# Nuclear spin weights of a rigid polyatomic molecule

## Premises

**Student:** Four protons have $2^4$ spin states. If the energy does not depend on spin, why can't I multiply the degeneracy of each rotational level of CH₄ by $2^4$?

**Lecturer:** Because some rotations of the molecule permute identical nuclei, and the Pauli principle then excludes some combinations of rotational and spin states. We shall count the combinations that remain, starting from four premises.

1. The molecule is rigid and nonlinear. Relative to the centre of mass, nucleus $i$ sits at $R\mathbf a_i$, where $\mathbf a_i$ is a fixed vector and $R$ is a proper rotation. There is no tunnelling between labellings of the nuclei that no rotation connects.
2. The electrons and vibrations are in one nondegenerate state, unchanged by those permutations that a rotation can reproduce. A rovibronic state thus has the symmetry of its rotational factor.
3. The Hamiltonian contains no nuclear spin operator. A nucleus of spin $I$ has $2I+1$ spin states of equal energy.
4. Exchanging the positions and spins of two identical nuclei multiplies the total wavefunction by $(-1)^{2I}$.

Each chemical formula will stand for a model with a stated shape and with assigned spins: $\tfrac12$ for H, 1 for D, and 0 for C and O.

**Student:** Premise 4 speaks of two nuclei. A threefold rotation moves three at once.

**Lecturer:** Then we build it from exchanges. Let $\xi_i$ denote the position and spin projection of nucleus $i$. For a permutation $p$ of identical nuclei define

$$(P_p\Psi)(\xi_1,\dots,\xi_N)=\Psi(\xi_{p(1)},\dots,\xi_{p(N)}),$$

so that $P_pP_q=P_{pq}$. Split $p$ into disjoint cycles, counting a nucleus left in place as a cycle of length one. A cycle $c$ of $\ell_c$ nuclei with spin $I_c$ is a product of $\ell_c-1$ exchanges. Premise 4 therefore requires

$$P_p\Psi=\varepsilon(p)\Psi,\qquad \varepsilon(p)=\prod_c(-1)^{2I_c(\ell_c-1)}. \tag{1}$$

The number $\varepsilon(p)$ is the sign of the permutation that $p$ induces on the nuclei of half-integer spin, so $\varepsilon(pq)=\varepsilon(p)\varepsilon(q)$. I call a state *allowed* if it obeys (1).

## The rotational subgroup

**Lecturer:** Let $G$ be the group of proper rotations $g$ for which $g\mathbf a_i=\mathbf a_{p(i)}$, with $p$ a permutation of identical nuclei. This is the rotational subgroup of the point group, and its order $\sigma$ is the symmetry number. A rotation that fixes every nucleus of a nonlinear molecule fixes two nonparallel vectors and is the identity. Different rotations thus give different permutations, and I write $g$ for both. Since $R\mathbf a_{p(i)}=Rg\,\mathbf a_i$, the permutation replaces the orientation $R$ by $Rg$. We shall impose (1) for the elements of $G$.

**Student:** A tetrahedron has 12 such rotations, but four protons have 24 permutations. You are dropping half of the Pauli conditions.

**Lecturer:** The other half determine the wavefunction somewhere else. Call the set of all orientations of one labelled copy of the molecule a *framework*. A permutation outside $G$ carries our reference framework into another one, which by premise 1 is not coupled to it. The tetrahedron has two frameworks, mirror images of each other.

An allowed state, restricted to the reference framework, obeys (1) for $G$. Conversely, take a function on the reference framework that obeys (1) for $G$, and use (1) to define it on each relabelled framework. Two permutations leading to the same framework differ by an element of $G$. Because $\varepsilon$ is multiplicative, they prescribe the same values, and the extended function obeys (1) for all permutations. The Hamiltonian is symmetric under relabelling, so the energy is unchanged. Allowed states therefore correspond one to one with functions on a single framework that obey (1) for $G$.

## The two characters

**Lecturer:** The operator $P_g$ acts on the spin factor and on the rotational factor. We need its trace, or character, on each.

For the spins use the product basis $|m_1,\dots,m_N\rangle$, where $m_i$ is the spin projection on a laboratory axis. The operator $P_g$ sends each basis vector to a basis vector. Its diagonal element is 1 if the vector is unchanged and 0 otherwise, so the trace counts the unchanged vectors. A vector is unchanged when all nuclei within each cycle have the same projection, and is changed otherwise. Each cycle can choose its common projection in $2I_c+1$ ways, independently of the others. Hence

$$\chi_{\rm spin}(g)=\prod_c(2I_c+1). \tag{2}$$

**Student:** The length of the cycle has disappeared. And shouldn't you use states of definite total spin?

**Lecturer:** A cycle offers one free choice of projection whatever its length. The length enters through the sign in (1). As for the basis, a trace is the same in every basis, so coupled spin states would give (2) as well.

For the rotation use the Wigner functions $D^J_{MK}(R)$, the matrix elements of the rotation group's representation with integer angular momentum $J$. They form a complete set of functions of $R$. The index $M$ distinguishes the $2J+1$ values of the laboratory component of angular momentum, and $K$ refers to a molecular axis. The representation property reads

$$D^J_{MK}(Rg)=\sum_{K'}D^J_{MK'}(R)\,D^J_{K'K}(g).$$

Thus $P_g$ preserves $J$ and $M$ and mixes the values of $K$ through the matrix $D^J(g)$. If $g$ turns through the angle $\theta$, this matrix has eigenvalues $e^{-iK\theta}$. Their geometric sum is

$$\chi_J(\theta)=\sum_{K=-J}^{J}e^{-iK\theta}=\frac{\sin[(2J+1)\theta/2]}{\sin(\theta/2)},\qquad \chi_J(0)=2J+1. \tag{3}$$

The rotational Hamiltonian commutes with each $P_g$. At fixed $J$ and $M$, its eigenstates can therefore be arranged in *multiplets*, each of one energy and each carrying an irreducible representation $\Gamma$ of $G$. I call $\Gamma$ the species and write $d_\Gamma$ for its dimension and $\chi_\Gamma$ for its character. Representations are taken over the complex numbers.

## The character formula

**Student:** Two traces still don't tell me which states are allowed.

**Lecturer:** They tell you how many. Take the product of one rotational multiplet with the whole spin space, and on it define

$$\Pi=\frac1\sigma\sum_{g\in G}\varepsilon(g)P_g .$$

For $h$ in $G$, the product $hg$ runs through $G$ as $g$ does, and $\varepsilon(g)=\varepsilon(h)\varepsilon(hg)$. It follows that $P_h\Pi=\varepsilon(h)\Pi$, so every vector in the image of $\Pi$ is allowed. If $\Psi$ is already allowed, each term of $\Pi\Psi$ equals $\Psi/\sigma$, because $\varepsilon^2=1$, and so $\Pi\Psi=\Psi$.

Hence $\Pi$ projects onto the allowed subspace. Its eigenvalues are 1 on that subspace and 0 on a complement, so its trace is the number of allowed states. The trace of an operator acting factor by factor on a product space is the product of the traces. Inserting (1) and (2) gives

$$\boxed{\,w_\Gamma=\frac1\sigma\sum_{g\in G}\chi_\Gamma(g)\prod_c(-1)^{2I_c(\ell_c-1)}(2I_c+1)\,} \tag{4}$$

where the product runs over the cycles of $g$. This is the *nuclear spin weight*: the number of allowed states per multiplet of species $\Gamma$ and per value of $M$. It holds under premises 1 to 4.

**Student:** I would have reduced the spin space into species and paired them with the rotational ones. Is that a different rule?

**Lecturer:** It is the same rule. By the orthogonality of characters, the spin space contains $\Gamma$ with multiplicity

$$n_\Gamma=\frac1\sigma\sum_{g\in G}\chi_\Gamma(g)^*\,\chi_{\rm spin}(g). \tag{5}$$

Since $\varepsilon$ is a real one-dimensional representation, $\varepsilon\otimes\Gamma^*$ is irreducible, and the complex conjugate of its character is $\varepsilon\chi_\Gamma$. Comparing (4) with (5),

$$w_\Gamma=n_{\varepsilon\otimes\Gamma^*}. \tag{6}$$

A rotational multiplet of species $\Gamma$ pairs with the spin species $\varepsilon\otimes\Gamma^*$.

**Student:** If both multiplets are threefold degenerate, the pair has nine states. Haven't you lost a factor?

**Lecturer:** Equation (6) says that each such pair supplies one allowed combination. The other eight belong to species other than $\varepsilon$ and violate (1). The dimension of the multiplet is already included in $w_\Gamma$.

## Three planar frameworks

**Student:** Show me a case in which the sign changes the answer.

**Lecturer:** Take H₂O as an isosceles triangle. Nuclei of spin zero contribute a factor 1 to both (1) and (2), so we follow the protons. The group consists of the identity and one twofold rotation, with species $A=(1,1)$ and $B=(1,-1)$. The identity has two proton cycles and the rotation has one, so $\chi_{\rm spin}=(4,2)$. Equation (5) gives the spin species $3A+B$. The rotation is a single proton exchange, so $\varepsilon=B$, and (6) gives $w_A=1$ and $w_B=3$.

For C₂H₄ put the protons at the corners of a rectangle. There are three twofold rotations, each exchanging two pairs of protons, so $\chi_{\rm spin}=(16,4,4,4)$ and $\varepsilon=1$ throughout. The species $A$ has all characters equal to 1. Each of $B_1,B_2,B_3$ has $+1$ for the identity and one rotation, and $-1$ for the other two. Then $n_A=(16+12)/4$ and $n_{B_k}=(16+4-8)/4$, giving

$$7A+3B_1+3B_2+3B_3 .$$

Here the weights equal the spin multiplicities.

For C₆H₆ put the protons on a regular hexagon, with $\sigma=12$. Let the in-plane axes $C_2'$ pass through opposite protons and the axes $C_2''$ pass between protons. Each column heading gives the number of rotations in its class.

| | identity | $2C_6$ | $2C_3$ | $C_2$ | $3C_2'$ | $3C_2''$ |
|---|---|---|---|---|---|---|
| proton cycles | 6 | 1 | 2 | 3 | 4 | 3 |
| $\chi_{\rm spin}$ | $2^6$ | $2$ | $2^2$ | $2^3$ | $2^4$ | $2^3$ |
| $\varepsilon$ | 1 | −1 | 1 | −1 | 1 | −1 |
| $A_1$ | 1 | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | 1 | −1 | −1 |
| $B_1$ | 1 | −1 | 1 | −1 | 1 | −1 |
| $B_2$ | 1 | −1 | 1 | −1 | −1 | 1 |
| $E_1$ | 2 | 1 | −1 | −2 | 0 | 0 |
| $E_2$ | 2 | −1 | −1 | 2 | 0 | 0 |

Equation (5) gives

$$13A_1+A_2+7B_1+3B_2+9E_1+11E_2 .$$

Now $\varepsilon=B_1$, and multiplication by it interchanges $A_1$ with $B_1$, $A_2$ with $B_2$, and $E_1$ with $E_2$. Rotational multiplets of species $A_1,A_2,B_1,B_2,E_1,E_2$ thus have weights 7, 3, 13, 1, 11, 9, in that order.

## The tetrahedron

**Lecturer:** For CH₄ and CD₄ place four identical nuclei at the corners of a regular tetrahedron, with the carbon at the centre, and write $s=2I+1$ for the corner nuclei. Each of the eight threefold rotations fixes one corner and cycles the other three. Each of the three twofold rotations exchanges two pairs. Both kinds have two cycles and are even permutations, so $\varepsilon=1$. With $\omega=e^{2\pi i/3}$ the characters are:

| | identity | $4C_3$ | $4C_3^2$ | $3C_2$ |
|---|---|---|---|---|
| $\chi_{\rm spin}$ | $s^4$ | $s^2$ | $s^2$ | $s^2$ |
| $A$ | 1 | 1 | 1 | 1 |
| $E_+$ | 1 | $\omega$ | $\omega^*$ | 1 |
| $E_-$ | 1 | $\omega^*$ | $\omega$ | 1 |
| $F$ | 3 | 0 | 0 | −1 |

Using $\omega+\omega^*=-1$ in (5),

$$n_A=\frac{s^4+11s^2}{12},\qquad n_{E_\pm}=\frac{s^4-s^2}{12},\qquad n_F=\frac{s^4-s^2}{4}. \tag{7}$$

Write $E$ for the pair $E_++E_-$. For $s=2$ and $s=3$ the spin spaces are

$$\mathrm{CH_4}:\ 5A+E+3F,\qquad \mathrm{CD_4}:\ 15A+6E+18F .$$

Their dimensions add up as required: $5+2+9=2^4$ and $15+12+54=3^4$.

**Student:** So the weights of CH₄ are 5, 1 and 3?

**Lecturer:** The 1 belongs to each member of the pair. By (6), rotational $E_+$ combines with spin $E_-$, and rotational $E_-$ with spin $E_+$. The pair $E$ therefore has weight $2n_{E_\pm}$. The weights of $A$, $E$, $F$ are 5, 2, 3 for CH₄ and 15, 12, 18 for CD₄.

**Student:** Something is still wrong. The five $A$ spin states of CH₄ are the states of total spin 2, symmetric under every exchange. You combine them with the constant rotational function of $J=0$. That is a symmetric state of four fermions.

**Lecturer:** The function is constant on one framework. A single exchange takes you to the mirror framework, where (1) gives the function the opposite sign. The spatial factor is thus antisymmetric, and so is its product with a symmetric spin state.

To find which species occur at each $J$, use (3). It gives $\chi_J(\pi)=(-1)^J$ and $\chi_J(2\pi/3)=u_J$, where $u_J=1,0,-1$ for $J$ leaving remainder $0,1,2$ on division by 3. Replacing $\chi_{\rm spin}$ by $\chi_J$ in (5) yields the rotational multiplicities

$$r_A=\frac{2J+1+8u_J+3(-1)^J}{12},\qquad r_{E_\pm}=\frac{2J+1-4u_J+3(-1)^J}{12},$$

$$r_F=\frac{2J+1-(-1)^J}{4}.$$

The number of allowed states for given $J$ and $M$ is $W_J=\sum_\Gamma r_\Gamma w_\Gamma$. Since $\sum_\Gamma r_\Gamma\chi_\Gamma=\chi_J$, we can obtain it from (4) by putting $\chi_J$ in place of $\chi_\Gamma$:

$$W_J=\frac{s^4(2J+1)+s^2\left[8u_J+3(-1)^J\right]}{12}. \tag{8}$$

| $J$ | rotational species | $W_J$, CH₄ | $W_J$, CD₄ |
|---|---|---|---|
| 0 | $A$ | 5 | 15 |
| 1 | $F$ | 3 | 18 |
| 2 | $E+F$ | 5 | 30 |
| 3 | $A+2F$ | 11 | 51 |
| 4 | $A+E+2F$ | 13 | 63 |

## The partition function

**Student:** For thermodynamics, couldn't I keep all $s^4$ spin states and divide by the symmetry number? And how do the species reach equilibrium, if your Hamiltonian cannot change a spin state?

**Lecturer:** Equilibrium is a fifth premise: the molecules form a dilute ideal gas, coupled to a reservoir that causes transitions among all allowed states without shifting their energies. With that premise we can test your division.

Let the corner nuclei have mass $m$ and lie a distance $L$ from the centre. Vectors transform as the irreducible species $F$, so by Schur's lemma the inertia tensor is a multiple of the unit matrix. Its trace is $2\sum_i m|\mathbf a_i|^2=8mL^2$, and each principal moment is $8mL^2/3$. The rotational energies are then

$$k_{\rm B}\Theta\,J(J+1),\qquad \Theta=\frac{3\hbar^2}{16\,mL^2k_{\rm B}} .$$

Put $x=\Theta/T$ and measure energy from $J=0$. Including the $2J+1$ values of $M$, the partition function of rotation and nuclear spin is

$$Q=\sum_{J=0}^\infty(2J+1)W_J\,e^{-xJ(J+1)}=\frac{s^4Z(0)+8s^2Z(2\pi/3)+3s^2Z(\pi)}{12}, \tag{9}$$

where

$$Z(\theta)=\sum_{J=0}^\infty(2J+1)\chi_J(\theta)\,e^{-xJ(J+1)} .$$

Your proposal is the identity term, $Q_\sigma=s^4Z(0)/12$.

**Student:** Then I need to know when the other two terms are small.

**Lecturer:** Set $y=J+\tfrac12$. The summand is even in $y$, so for $0<\theta\le\pi$

$$Z(\theta)=\frac{e^{x/4}}{\sin(\theta/2)}\sum_{y\in\mathbb Z+1/2}y\sin(y\theta)\,e^{-xy^2}.$$

For a smooth, even, rapidly decreasing function $\phi$, Poisson's summation formula turns the sum of $\phi(y)$ over half-integers into $\sum_k(-1)^k\int\phi(y)\cos(2\pi ky)\,dy$, with $k$ running over all integers. The product of sine and cosine splits into sines of $(\theta\pm2\pi k)y$, and the two signs contribute equally to the sum. Each integral has the Gaussian form

$$\int_{-\infty}^{\infty}y\sin(\lambda y)\,e^{-xy^2}dy=\frac{\sqrt\pi\,\lambda}{2x^{3/2}}\,e^{-\lambda^2/4x}.$$

The result is

$$Z(\theta)=\frac{\sqrt\pi\,e^{x/4}}{2x^{3/2}\sin(\theta/2)}\sum_k(-1)^k(\theta+2\pi k)\,e^{-(\theta+2\pi k)^2/4x}.$$

Taking $\theta\to0$ by l'Hôpital's rule,

$$Z(0)=\frac{\sqrt\pi\,e^{x/4}}{x^{3/2}}\sum_k(-1)^k\left(1-\frac{2\pi^2k^2}{x}\right)e^{-\pi^2k^2/x}.$$

As $x\to0$, the $k=0$ term of $Z(0)$ has no decaying exponential, while every term of $Z(2\pi/3)$ and $Z(\pi)$ has one. The slowest to decay is the $k=0$ term at $\theta=2\pi/3$. Inserting it in (9),

$$\frac{Q}{Q_\sigma}-1\sim\frac{16\pi}{3\sqrt3\,s^2}\,e^{-\pi^2/9x}\qquad(x\to0). \tag{10}$$

Division by the symmetry number is thus the high-temperature limit of the character formula.

The fraction of molecules in species $\Gamma$ is its share of the sum (9):

$$f_\Gamma=\frac{w_\Gamma}{Q}\sum_{J=0}^\infty(2J+1)\,r_\Gamma(J)\,e^{-xJ(J+1)}. \tag{11}$$

By the same argument, the identity term $d_\Gamma(2J+1)/12$ of $r_\Gamma$ dominates this sum as $x\to0$. Hence $f_\Gamma\to w_\Gamma d_\Gamma/s^4$. I write $f_E$ for the sum of the fractions in $E_+$ and $E_-$.

## Numerical illustration

**Student:** Give me a temperature at which my shortcut fails.

**Lecturer:** Take $T=$ 10 K, with masses of 1.008 amu for H and 2.014 amu for D. For both molecules use an assumed bond length $L=$ 0.11 nm, so the results are those of the rigid model. Evaluating (9) and (11) through $J=30$ gives:

| | CH₄ | CD₄ |
|---|---|---|
| $\Theta$ (K) | 7.46 | 3.73 |
| $x$ | 0.746 | 0.373 |
| $Q$ | 7.32 | 61.0 |
| $Q_\sigma$ | 4.42 | 57.6 |
| $Q/Q_\sigma$ | 1.66 | 1.06 |
| $f_A$ | 0.684 | 0.267 |
| $f_E$ | 0.016 | 0.106 |
| $f_F$ | 0.301 | 0.627 |
| $f_A$ as $x\to0$ | 0.3125 | 0.1852 |
| $f_E$ as $x\to0$ | 0.1250 | 0.1481 |
| $f_F$ as $x\to0$ | 0.5625 | 0.6667 |

**Student:** My shortcut does worse for CH₄. Is that because protons are fermions and deuterons are bosons?

**Lecturer:** No: $\varepsilon=1$ for all twelve rotations in both molecules, so the exchange sign drops out of (8). The difference comes from $s$ and $m$. CH₄ has the smaller $s$ and, with its lighter nuclei, the larger $x$, and both increase the term in (10). At 10 K the full partition function exceeds $Q_\sigma$ by 66 percent for CH₄ and by 5.8 percent for CD₄. More than half of the CH₄ molecules are then in species $A$, while more than half of the CD₄ molecules are in species $F$.

The plot below shows $Q/Q_\sigma-1$ against temperature for both molecules, with the same masses and $L=$ 0.11 nm, from the full sum (9) and from the leading term (10). On the logarithmic scale (10) is a straight line, steeper for CD₄ because its $\Theta$ is smaller, and the full result approaches it as $T$ rises. Your shortcut is good to one percent above about 37 K for CH₄ and 16 K for CD₄.

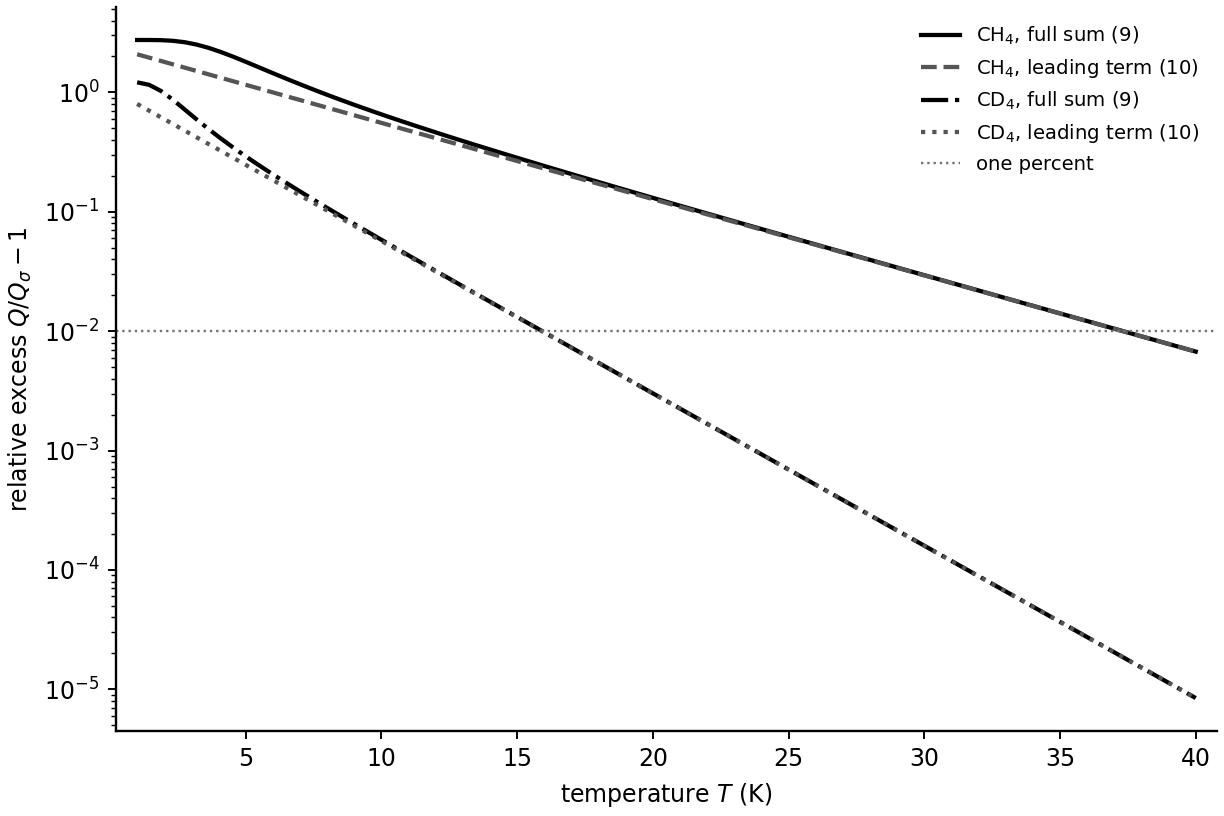

